A germanium wafer carrying three shallow sinusoidal ripples is etched in HF–H₂O₂–acetic acid. From the fading of the ripples we infer how the etch resistance divides between diffusion and surface reaction.

Data

The readings are made up for this exercise. Etching for t = 20 min removes a mean depth H = 40.0 µm. Each ripple starts with amplitude a₀ = 100 nm.

Ripple 1: wavelength 20 µm, final amplitude 17.9 nm
Ripple 2: wavelength 600 µm, final amplitude 44.5 nm
Ripple 3: wavelength 120 µm, final amplitude 34.1 nm

The independent relative standard errors are η = 2% for each initial and final amplitude and ε = 1% for H. Wavelengths and time are taken as error-free.

Model

Assume that H₂O₂ alone limits the rate. It crosses a stagnant film of thickness d with diffusivity D and reacts with a first-order constant k, independent of orientation and curvature. Measure z from the receding mean surface into the liquid. The plane z = d stays flat and at the bath concentration c_b.

Diffusion is taken as quasi-steady: ∇²c = 0, with D ∂c/∂n = kc at the surface and the normal n pointing into the liquid. The surface recedes at speed Ωkc, where Ω is the solid volume removed per mole of reactant.

A flat surface has c = c_s + Gz with DG = kc_s, so it etches at

v = ΩDG = Ωc_b/(d/D + 1/k).

Add a ripple z = a cos qx, where q = 2π/wavelength, qa ≪ 1 and a ≪ d. The correction to c that obeys Laplace's equation and vanishes at z = d is A sinh[q(d − z)] cos qx. To first order in a, the surface condition gives

−DqA cosh qd = k(Ga + A sinh qd).

Crests therefore recede faster than the mean by Ωk(Ga + A sinh qd). Eliminating A yields da/dt = −σa with

σ = vq coth(qd)/[1 + (Dq/k) coth(qd)].

With ℓ = D/k, this tends to v/(d + ℓ) for long waves and saturates at v/ℓ = vk/D for short ones.

Inversion

Since a = a₀ exp(−σt) and H = vt, each ripple supplies a length

L = H/ln(a₀/a) = v/σ = ℓ + tanh(qd)/q.

The data give L₁ = 23.3 µm and L₂ = 49.4 µm. Subtraction removes ℓ:

L₂ − L₁ = tanh(q₂d)/q₂ − tanh(q₁d)/q₁.

The right side has slope Δ = s₂ − s₁ with respect to d, where sᵢ = sech²(qᵢd). Because q₂ < q₁, Δ is positive and the root is unique: d = 30.3 µm. Then L₁ gives ℓ = 20.1 µm.

These values predict 34.5 nm for ripple 3, within one standard error of its reading. The film carries d/(d + ℓ) = 60% of the resistance, so control is mixed. With v = 2 µm/min, the smoothing rate saturates at 0.10 min⁻¹.

The plot below shows L against wavelength for d = 30.3 µm and ℓ = 20.1 µm, together with the values from the three readings. The curve rises from ℓ for short waves, where the surface reaction sets the smoothing rate, to d + ℓ = 50.4 µm for long ones, where the whole film adds its resistance. Ripples 1 and 2 lie near the two plateaus and fix the curve, while ripple 3 checks it in the crossover between them.

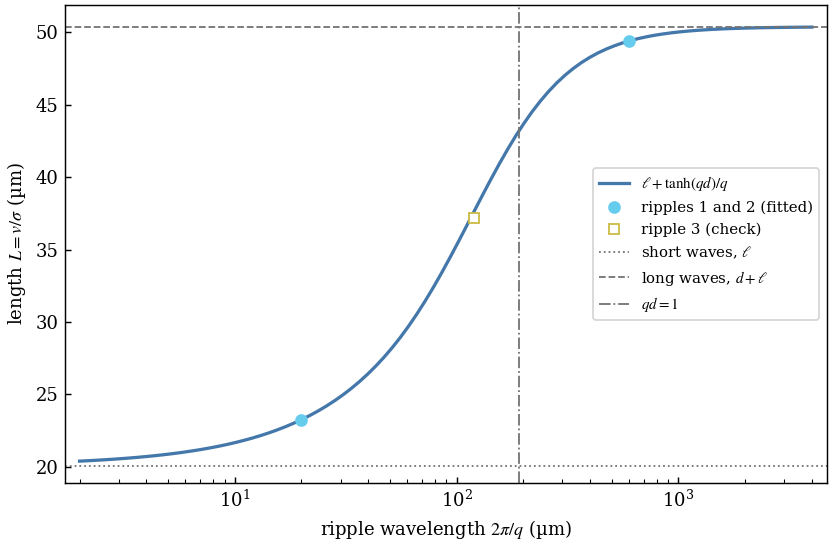

The ripples fix the ratio D/k. An assumed D = 1.0 × 10⁻⁹ m²/s gives the model value k = 50 µm/s.

Error propagation

Differentiating the definition of L gives

δL/L = δH/H + (L/H)(δa/a − δa₀/a₀).

The amplitudes thus contribute independent errors uᵢ = √2 ηLᵢ²/H, while the depth error is shared. Differentiating the model gives δLᵢ = δℓ + sᵢδd, hence

δd = (δL₂ − δL₁)/Δ,
δℓ = (s₂δL₁ − s₁δL₂)/Δ,
δ(d/ℓ) = (d/ℓ)(δd/d − δℓ/ℓ).

Each has the form b₁δL₁ + b₂δL₂, with variance

(b₁u₁)² + (b₂u₂)² + ε²(b₁L₁ + b₂L₂)².

The results are

d = 30.3 ± 2.0 µm,
ℓ = 20.1 ± 0.4 µm,
kd/D = d/ℓ = 1.51 ± 0.11.

Since s₁ = 2.1 × 10⁻⁸, the short ripple fixes ℓ ≈ L₁ − 1/q₁ by itself. Finding d takes a long ripple: using ripple 3 in place of ripple 2, at the same d and ℓ, lowers Δ from 0.91 to 0.15 and raises the error of d to 7.0 µm.